# Peierls dimerisation of a half-filled pσ chain

In the model defined below, a chain of equally spaced atoms with one electron per pσ orbital lowers its energy by forming alternately short and long bonds, and the alternation opens a band gap. This page derives the size of the alternation and of the gap, reduces both to closed forms at weak coupling, and follows them under compression for a model Sb chain.

## 1. Premises and conventions

1. **Geometry.** There are $N$ atoms on the $x$ axis, with periodic boundary conditions and mean spacing $a$. We take $N$ to be a multiple of 4 and let $N\to\infty$. Atom $n$ sits at $na+u_n$. Bond $n$ joins atoms $n$ and $n+1$ and has length $r_n=a+u_{n+1}-u_n$.

2. **Orbitals and filling.** Each atom contributes one p orbital directed along the chain, the pσ orbital, and these orbitals are orthonormal. The model atom has three valence p electrons, one assigned to each of $p_x$, $p_y$ and $p_z$. The pσ band therefore holds one electron per atom and, with two spin states per orbital, is half filled.

3. **Hopping.** The electrons are independent. The on-site energy is the same on all atoms, does not depend on the displacements, and is the zero of energy. Hopping connects nearest neighbours and is linear in the bond length,
$$\tau(r)=t_0-\alpha\,(r-a_0),\qquad \alpha>0 ,$$
where $a_0$ is a reference spacing. All orbitals have their positive lobe towards $+x$, and the matrix element between neighbours is $+\tau$. We write $t=\tau(a)>0$ for the hopping of the undistorted chain.

4. **Bond potential.** The ion cores and all electrons outside the pσ band are represented by a harmonic potential for each bond,
$$V(r)=\tfrac12K\,(r-\ell)^2 .$$
The stiffness $K$ belongs to one bond and excludes the response of the pσ electrons, which is calculated separately. The constants $\alpha$, $K$ and $\ell$ do not depend on $a$.

5. **State.** The nuclei are classical and at rest, and the electrons are in their ground state at zero temperature.

6. **Displacement pattern.** The displacements alternate, $u_n=(-1)^n u$, and the energy is minimised over $u$. Reversing the sign of $u$ amounts to a translation by one site, so we take $u\ge0$. We require $u\le t/(2\alpha)$, so that no hopping is negative, and $a>t/\alpha$, so that all bond lengths in this range are positive.

With $c^\dagger_{n\nu}$ creating an electron of spin $\nu$ on atom $n$, these premises give the Su–Schrieffer–Heeger Hamiltonian

$$H=\sum_{n,\nu}\tau(r_n)\left(c^\dagger_{n+1,\nu}c_{n\nu}+c^\dagger_{n\nu}c_{n+1,\nu}\right)+\sum_n V(r_n). \tag{1}$$

Energies written $\varepsilon$ are per atom, $e$ is the base of the natural logarithm, and an upright $\mathrm d$ marks a differential. The spacing $a$ is held fixed until section 9.

## 2. Alternating bonds and their elastic cost

The pattern of premise 6 gives $u_{n+1}-u_n=-2(-1)^n u$. Even bonds are short, with length $a-2u$, and odd bonds are long, with length $a+2u$. Each atom thus moves by $u$, each bond changes by $2u$, and the two bond lengths differ by $4u$.

By premise 3 the short bonds have hopping $t_+$ and the long bonds have hopping $t_-$, where

$$t_\pm=t\pm d,\qquad d=2\alpha u . \tag{2}$$

There is one bond per atom, and half of the bonds are of each kind. In the mean of their potential energies the terms linear in $u$ cancel:

$$\varepsilon_{\rm pot}=\tfrac12\left[V(a-2u)+V(a+2u)\right]=V(a)+2Ku^2=V(a)+\frac{Kd^2}{2\alpha^2}. \tag{3}$$

The elastic cost of the distortion is quadratic in $d$.

## 3. Bands and gap

For $u=0$, plane waves diagonalise the hopping term and give the band $2t\cos ka$. At half filling the Fermi level is zero, and the band crosses it at $k=\pm\pi/(2a)$. These two points are separated by $\pi/a$. This is the wave number of the pattern $(-1)^n=e^{i(\pi/a)na}$, so the distortion couples the two states at the Fermi level to each other.

For $u>0$ the unit cell has length $2a$ and contains the atoms $2j$ and $2j+1$. Suppressing the spin index, we introduce one Bloch operator for each sublattice:

$$c_{2j}=\sqrt{\frac2N}\sum_k e^{ik\,2ja}f_k,\qquad c_{2j+1}=\sqrt{\frac2N}\sum_k e^{ik(2j+1)a}g_k .$$

The sums run over the $N/2$ wave numbers in $-\pi/(2a)<k\le\pi/(2a)$, spaced by $2\pi/(Na)$.

An even atom has its short bond on the right and its long bond on the left. The sum over $j$ of the terms $t_+c^\dagger_{2j}c_{2j+1}$ gives $\sum_k t_+e^{ika}f_k^\dagger g_k$, and the sum of the terms $t_-c^\dagger_{2j}c_{2j-1}$ gives $\sum_k t_-e^{-ika}f_k^\dagger g_k$. Adding the Hermitian conjugates, we find for each spin

$$H_{\rm el}=\sum_k\begin{pmatrix}f_k^\dagger&g_k^\dagger\end{pmatrix}\begin{pmatrix}0&h(k)\\h^*(k)&0\end{pmatrix}\begin{pmatrix}f_k\\g_k\end{pmatrix},$$

$$h(k)=t_+e^{ika}+t_-e^{-ika}=2t\cos ka+2id\sin ka .$$

The characteristic equation of the matrix is $E^2=|h|^2$, so the two bands are

$$E_\pm(k)=\pm2\sqrt{t^2\cos^2ka+d^2\sin^2ka}. \tag{4}$$

The expression under the root equals $d^2+(t^2-d^2)\cos^2ka$. For $d<t$ it is smallest at the zone boundary $k=\pi/(2a)$, where $E_\pm=\pm2d$. The band gap is therefore

$$E_g=4d=8\alpha u . \tag{5}$$

At $k=0$ the energies are $\pm2t$ for every $d$, so the distortion leaves the outer band edges in place. The lower band has $N/2$ wave numbers and two spin states for each, and it takes up all $N$ electrons. For $d>0$ the chain is an insulator with a full lower band and an empty upper band.

## 4. Ground-state energy

The electronic energy per atom is the sum over the lower band, with a factor 2 for spin. As $N\to\infty$ the sum over $k$ becomes $(Na/2\pi)\int\mathrm dk$. With $\theta=ka$, and because the band is even in $k$,

$$\varepsilon_{\rm el}=\frac2N\sum_kE_-(k)=-\frac4\pi\int_0^{\pi/2}\sqrt{t^2\cos^2\theta+d^2\sin^2\theta}\;\mathrm d\theta . \tag{6}$$

We define the relative dimerisation $z$ and the dimensionless coupling $\lambda$ by

$$z=\frac dt,\qquad \lambda=\frac{4\alpha^2}{\pi Kt}. \tag{7}$$

Premise 6 restricts $z$ to the interval from 0 to 1. With the abbreviation $R=\sqrt{\cos^2\theta+z^2\sin^2\theta}$, three integrals carry the rest of the derivation:

$$J(z)=\int_0^{\pi/2}R\,\mathrm d\theta,\qquad S(z)=\int_0^{\pi/2}\frac{\sin^2\theta}{R}\,\mathrm d\theta,\qquad C(z)=\int_0^{\pi/2}\frac{\cos^2\theta}{R}\,\mathrm d\theta .$$

They can be expressed through the complete elliptic integrals $\mathcal K(m)$ and $\mathcal E(m)$ of the first and second kind, with parameter $m=1-z^2$. Since $R^2=1-m\sin^2\theta$, these are by definition the integrals of $1/R$ and of $R$ over the same interval. Substituting $\sin^2\theta=(1-R^2)/m$ in $S$ and $\cos^2\theta=R^2-z^2\sin^2\theta$ in $C$ gives, for $0<z<1$,

$$J=\mathcal E(m),\qquad S=\frac{\mathcal K(m)-\mathcal E(m)}{m},\qquad C=J-z^2S . \tag{8}$$

Equation (6) now reads $\varepsilon_{\rm el}=-(4t/\pi)J$. The elastic cost in (3) is $Kt^2z^2/(2\alpha^2)$, which by (7) equals $(4t/\pi)\,z^2/(2\lambda)$. The total energy per atom is

$$\varepsilon(z)=V(a)+\frac{4t}{\pi}\left[\frac{z^2}{2\lambda}-J(z)\right]. \tag{9}$$

For $z>0$ the integrand of $J$ is smooth, and we may differentiate under the integral sign. From $\partial R/\partial z=z\sin^2\theta/R$ we get $J'=zS$, and hence

$$\frac{\mathrm d\varepsilon}{\mathrm dz}=\frac{4t}{\pi}\,z\left[\frac1\lambda-S(z)\right]. \tag{10}$$

The sign of the slope is decided by a comparison between the constant $1/\lambda$, which measures the stiffness, and the electronic response $S(z)$.

## 5. The electronic response at small dimerisation

At $z=0$ the integrand of $S$ is $\sin^2\theta/\cos\theta$. Its integral diverges at $\theta=\pi/2$, the Fermi point of the undistorted chain. To isolate the divergence we write $\sin^2\theta=\sin\theta-\sin\theta\,(1-\sin\theta)$, which splits the integral as $S=S_1-S_2$.

In the first part we substitute $v=\cos\theta$, for which $R^2=z^2+mv^2$:

$$S_1=\int_0^{\pi/2}\frac{\sin\theta}{R}\,\mathrm d\theta=\int_0^1\frac{\mathrm dv}{\sqrt{z^2+mv^2}}=\frac1{\sqrt m}\ln\frac{1+\sqrt m}{z}.$$

The last step uses $z^2+m=1$. As $z\to0$, $\sqrt m$ differs from 1 by a term of order $z^2$, and $z^2\ln z\to0$. It follows that $S_1-\ln(2/z)\to0$.

The second part is

$$S_2=\int_0^{\pi/2}\frac{\sin\theta\,(1-\sin\theta)}{R}\,\mathrm d\theta .$$

Because $R\ge\cos\theta$, its integrand is bounded by its own limit at $z=0$, which is the bounded function

$$\frac{\sin\theta\,(1-\sin\theta)}{\cos\theta}=\frac{\sin\theta\cos\theta}{1+\sin\theta}.$$

The dominated convergence theorem then allows the limit to be taken inside the integral. With $y=\sin\theta$,

$$\lim_{z\to0}S_2=\int_0^1\frac{y\,\mathrm dy}{1+y}=1-\ln2 .$$

Subtracting the two parts gives

$$S(z)=\ln\frac4z-1+\eta(z),\qquad \eta(z)\to0\ \text{ as }\ z\to0 . \tag{11}$$

The electronic response grows logarithmically, without bound, as the dimerisation goes to zero.

## 6. The gap equation and the instability

At each $\theta>0$ the quantity $R$ increases with $z$, so $S(z)$ is strictly decreasing. It is continuous for $z>0$ and tends to infinity as $z\to0$ by (11). At $z=1$ we have $R=1$ and $S=\pi/4$. Consequently, for

$$0<\lambda<\frac4\pi ,\qquad\text{that is,}\qquad t>\frac{\alpha^2}{K},$$

the **gap equation**

$$S(\bar z)=\frac1\lambda=\frac{\pi Kt}{4\alpha^2} \tag{12}$$

has a single root $\bar z$ between 0 and 1. A bar marks equilibrium values from here on: $\bar d=t\bar z$ and $\bar u=\bar d/(2\alpha)$.

By (10), the energy decreases for $0<z<\bar z$ and increases for $\bar z<z\le1$. The root is therefore the minimum over the whole allowed interval, and the undistorted chain is a local maximum. This is the Peierls instability. It occurs however large the finite stiffness $K$ is, because $S(z)$ exceeds any fixed $1/\lambda$ at sufficiently small $z$. When both signs of $u$ are admitted, the energy is a symmetric double well with minima at $\pm\bar u$, which differ by the exchange of short and long bonds.

## 7. Weak coupling

### Dimerisation and gap

As $\lambda\to0$ the right side of (12) grows without bound. Since $S$ is finite for each $z>0$ and decreasing, the root tends to zero, and (11) applies. The gap equation becomes

$$\ln\frac4{\bar z}-1+\eta(\bar z)=\frac1\lambda ,\qquad\text{or}\qquad \bar z=\frac4e\,e^{-1/\lambda}\,e^{\eta(\bar z)} .$$

The last factor tends to 1. Writing $\simeq$ for equality of the leading terms as $\lambda\to0$, we obtain

$$\boxed{\;\frac{\bar d}{t}\simeq z_{\rm w}=\frac4e\exp\left(-\frac{\pi Kt}{4\alpha^2}\right),\qquad E_g=4\bar d\simeq\frac{16}{e}\,t\exp\left(-\frac{\pi Kt}{4\alpha^2}\right).\;} \tag{13}$$

Equation (13) holds under premises 1 to 6 in the limit $\lambda\ll1$. The relation $E_g=4\bar d$ and the gap equation (12) hold under the same premises for all $\lambda<4/\pi$.

The dimerisation is exponentially small at weak coupling and then rises steeply, as the plot of the root $\bar z$ of (12) and of its closed form $z_{\rm w}$ shows; both depend on $\lambda$ alone. The two curves still nearly coincide at the marked coupling $\lambda$ = 0.358, that of the uncompressed model Sb chain of section 10. At stronger coupling the closed form falls short, reaching only 0.67 as $\lambda\to4/\pi$, where $\bar z$ tends to 1.

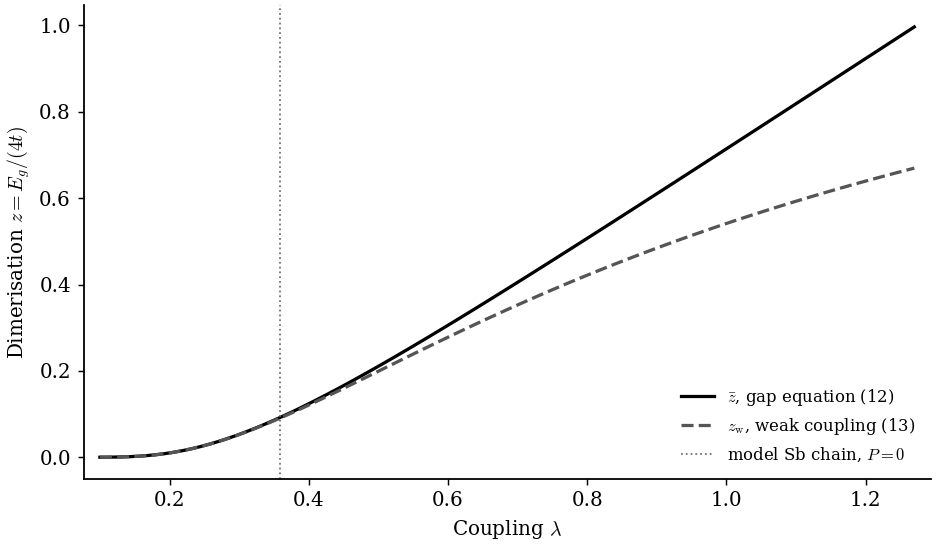

Taking the logarithm of the weak-coupling gap and differentiating with respect to one parameter at a time gives

$$\frac{\partial\ln E_g}{\partial\ln t}=1-\frac1\lambda,\qquad \frac{\partial\ln E_g}{\partial\ln K}=-\frac1\lambda,\qquad \frac{\partial\ln E_g}{\partial\ln\alpha}=\frac2\lambda . \tag{14}$$

In the first derivative the 1 comes from the prefactor and the $-1/\lambda$ from the exponential. At weak coupling the exponential dominates, and a wider band has a smaller gap.

### Energy gained

We insert (11) into (10) and integrate from 0 to $z$, using

$$\int_0^z y\left(\ln\frac4y-1\right)\mathrm dy=\frac{z^2}{2}\left(\ln\frac4z-\frac12\right).$$

The integral of $y\,\eta(y)$ vanishes faster than $z^2$, because $\eta\to0$. Hence

$$\varepsilon(z)-\varepsilon(0)=\frac{2t}{\pi}\,z^2\left[\frac1\lambda-\ln\frac4z+\frac12\right]+o(z^2).$$

The electronic gain, of order $z^2\ln(1/z)$, outweighs the elastic cost, of order $z^2$, at small $z$. At the minimum, $1/\lambda-\ln(4/\bar z)\to-1$, and the bracket tends to $-1/2$. With $J(0)=1$ in (9), the energy gained per atom and its weak-coupling form are

$$W=\varepsilon(0)-\varepsilon(\bar z)=\frac{4t}{\pi}\left[J(\bar z)-1-\frac{\bar z^2}{2\lambda}\right]\simeq\frac{t\,z_{\rm w}^2}{\pi}. \tag{15}$$

By (13), the last expression is also $E_g^2/(16\pi t)$ to leading order.

## 8. Bond orders and the force along the chain

We define the order of bond $n$ as

$$b_n=-\frac12\sum_\nu\left\langle c^\dagger_{n+1,\nu}c_{n\nu}+c^\dagger_{n\nu}c_{n+1,\nu}\right\rangle ,$$

so that the bond contributes $-2\tau(r_n)\,b_n$ to the electronic energy. For $d>0$ the ground state is non-degenerate, and the Hellmann–Feynman theorem states that the derivative of the energy with respect to the hopping of bond $n$ is $-2b_n$.

A change of $t_+$ acts on $N/2$ bonds, and so does a change of $t_-$. The orders of the short and long bonds are therefore $b_\pm=-\partial\varepsilon_{\rm el}/\partial t_\pm$. Equation (2) gives $\partial/\partial t_\pm=\tfrac12(\partial/\partial t\pm\partial/\partial d)$, and (6) gives

$$\frac{\partial\varepsilon_{\rm el}}{\partial t}=-\frac4\pi\,C,\qquad \frac{\partial\varepsilon_{\rm el}}{\partial d}=-\frac4\pi\,zS .$$

Combining these,

$$b_\pm=\frac2\pi\left[C(z)\pm zS(z)\right]. \tag{16}$$

As $z\to0$, $C\to1$ and $zS\to0$, so both orders tend to $2/\pi$. At $z=1$, $C=S=\pi/4$, so $b_+=1$ and $b_-=0$. The dimerisation thus interpolates between a chain of equal, fractional bonds and a row of separate two-electron bonds.

The tension $T_n$ of a bond is the derivative of the total energy with respect to its length. Since $\mathrm d\tau/\mathrm dr=-\alpha$, it is $T_n=K(r_n-\ell)+2\alpha b_n$. For the short and long bonds,

$$T_\pm=K(a\mp2u-\ell)+2\alpha b_\pm .$$

Moving atom $n$ to the right shortens bond $n$ and lengthens bond $n-1$, so the force on the atom is $T_n-T_{n-1}$. This equals $T_+-T_-$ on even atoms and its negative on odd atoms. With (16) and $u=tz/(2\alpha)$,

$$T_+-T_-=-4Ku+\frac{8\alpha}{\pi}\,zS=\frac{8\alpha}{\pi}\,z\left[S(z)-\frac1\lambda\right].$$

At the root of the gap equation the force on every atom therefore vanishes, and all bonds carry the same tension. The compressive force $F$ that holds the chain at spacing $a$ is the negative of this tension. Averaging $T_+$ and $T_-$ gives

$$F=K(\ell-a)-\frac{4\alpha}{\pi}\,C(\bar z). \tag{17}$$

## 9. The chain under pressure

We choose the reference spacing $a_0$ to be that of the dimerised chain at zero force, and call the dimerisation there $\bar z_0$. By (17), this fixes $\ell=a_0+4\alpha C(\bar z_0)/(\pi K)$. A compression $s=a_0-a\ge0$ enlarges the hopping and lowers the coupling:

$$t=t_0+\alpha s,\qquad \lambda=\frac{t_*}{t},\qquad t_*=\frac{4\alpha^2}{\pi K}. \tag{18}$$

The energy $t_*$ is independent of $s$ by premise 4. To convert force into pressure, we assign to the chain a fixed cross-section $A$. Equation (17) then gives

$$P=\frac FA=\frac1A\left\{Ks-\frac{4\alpha}{\pi}\left[C(\bar z)-C(\bar z_0)\right]\right\}. \tag{19}$$

### The pressure rises with compression

Differentiating the gap equation $S(\bar z)=t/t_*$ gives $\mathrm d\bar z/\mathrm ds=\alpha/(t_*S')$. Differentiation under the integral sign gives $S'=-zI_S$ and $C'=-zI_C$, where

$$I_S=\int_0^{\pi/2}\frac{\sin^4\theta}{R^3}\,\mathrm d\theta,\qquad I_C=\int_0^{\pi/2}\frac{\sin^2\theta\cos^2\theta}{R^3}\,\mathrm d\theta .$$

Using $4\alpha^2/\pi=Kt_*$, we find

$$\frac{\mathrm dF}{\mathrm ds}=K\left(1-\frac{I_C}{I_S}\right).$$

The difference $I_S-I_C$ is the integral of $-w(\theta)\cos2\theta$, with the weight $w=\sin^2\theta/R^3$. For $z\le1$ this weight increases with $\theta$, since $\sin\theta$ rises and $R$ does not. Pairing each $\theta<\pi/4$ with $\pi/2-\theta$ gives

$$I_S-I_C=\int_0^{\pi/4}\left[w\left(\tfrac\pi2-\theta\right)-w(\theta)\right]\cos2\theta\;\mathrm d\theta>0 .$$

Hence $\mathrm dF/\mathrm ds>0$, and a higher pressure corresponds to a larger compression and a larger $t$.

### The gap falls with compression

Dividing (12) by $t$ puts the gap equation in the form

$$\int_0^{\pi/2}\frac{\sin^2\theta\;\mathrm d\theta}{\sqrt{t^2\cos^2\theta+\bar d^{\,2}\sin^2\theta}}=\frac1{t_*}.$$

The left side decreases when either $t$ or $\bar d$ increases, while the right side is constant. A rise in $t$ must therefore be balanced by a fall in $\bar d$. With $\alpha$ and $K$ fixed, pressure reduces the displacement $\bar u$ and the gap $4\bar d$ throughout the range $\lambda<4/\pi$. Both stay positive at every compression allowed by the premises, because (12) keeps its root.

At weak coupling, (13) and (18) give the dependence in closed form:

$$\frac{E_g(s)}{E_g(0)}\simeq\left(1+\frac{\alpha s}{t_0}\right)\exp\left(-\frac{\pi Ks}{4\alpha}\right). \tag{20}$$

## 10. Numerical illustration: a model Sb chain

We represent an Sb chain by the following assumed parameters. All results in this section belong to this model and are not measured properties of antimony.

- Spacing at zero pressure: $a_0$ = 3.0 Å
- Hopping at that spacing: $t_0$ = 2.0 eV
- Slope of the hopping: $\alpha$ = 1.5 eV/Å
- Bond stiffness: $K$ = 4.0 eV/Å²
- Cross-section per chain: $A$ = 10 Å²

These give $t_*$ = 0.716 eV and $\ell$ = 3.47 Å. We compare the uncompressed chain with compressions of 0.15 Å and 0.30 Å per bond. All three states satisfy $\lambda<4/\pi$ and $a>t/\alpha$.

For each state, (18) gives $t$ and $\lambda$, and we solve (12) numerically with $S$ from (8). The rows marked "weak coupling" use $z_{\rm w}$ from (13). The other rows that depend on the dimerisation use the root $\bar z$.

| Quantity | $s$ = 0 | $s$ = 0.15 Å | $s$ = 0.30 Å |
|---|---|---|---|
| Pressure $P$, from (19) (GPa) | 0 | 9.49 | 19.0 |
| Hopping $t$ (eV) | 2.000 | 2.225 | 2.450 |
| Coupling $\lambda$ | 0.358 | 0.322 | 0.292 |
| Dimerisation $\bar z$ | 0.0916 | 0.0665 | 0.0484 |
| $z_{\rm w}$, weak coupling | 0.0902 | 0.0658 | 0.0481 |
| Gap $E_g$ (eV) | 0.732 | 0.591 | 0.474 |
| $E_g$, weak coupling (eV) | 0.721 | 0.586 | 0.471 |
| Displacement $\bar u$ (Å) | 0.0610 | 0.0493 | 0.0395 |
| Short bond $a-2\bar u$ (Å) | 2.88 | 2.75 | 2.62 |
| Long bond $a+2\bar u$ (Å) | 3.12 | 2.95 | 2.78 |
| Bond order $b_+$ | 0.793 | 0.764 | 0.740 |
| Bond order $b_-$ | 0.468 | 0.502 | 0.529 |
| Energy gain $W$ per atom (meV) | 5.26 | 3.10 | 1.81 |

The weak-coupling dimerisation lies below the root of the gap equation by 1.5 percent at zero pressure and by 0.54 percent at the largest compression. At zero pressure the logarithmic derivative of the gap with respect to $t$ in (14) is −1.79.

A pressure of 19.0 GPa enlarges the hopping by 22.5 percent and reduces the gap to 0.647 of its initial value, for which the closed form (20) gives 0.654. Over the same range the difference between the long and short bonds shrinks from 0.244 Å to 0.158 Å, and the energy that favours the dimerised chain over the uniform one falls from 5.26 meV to 1.81 meV per atom.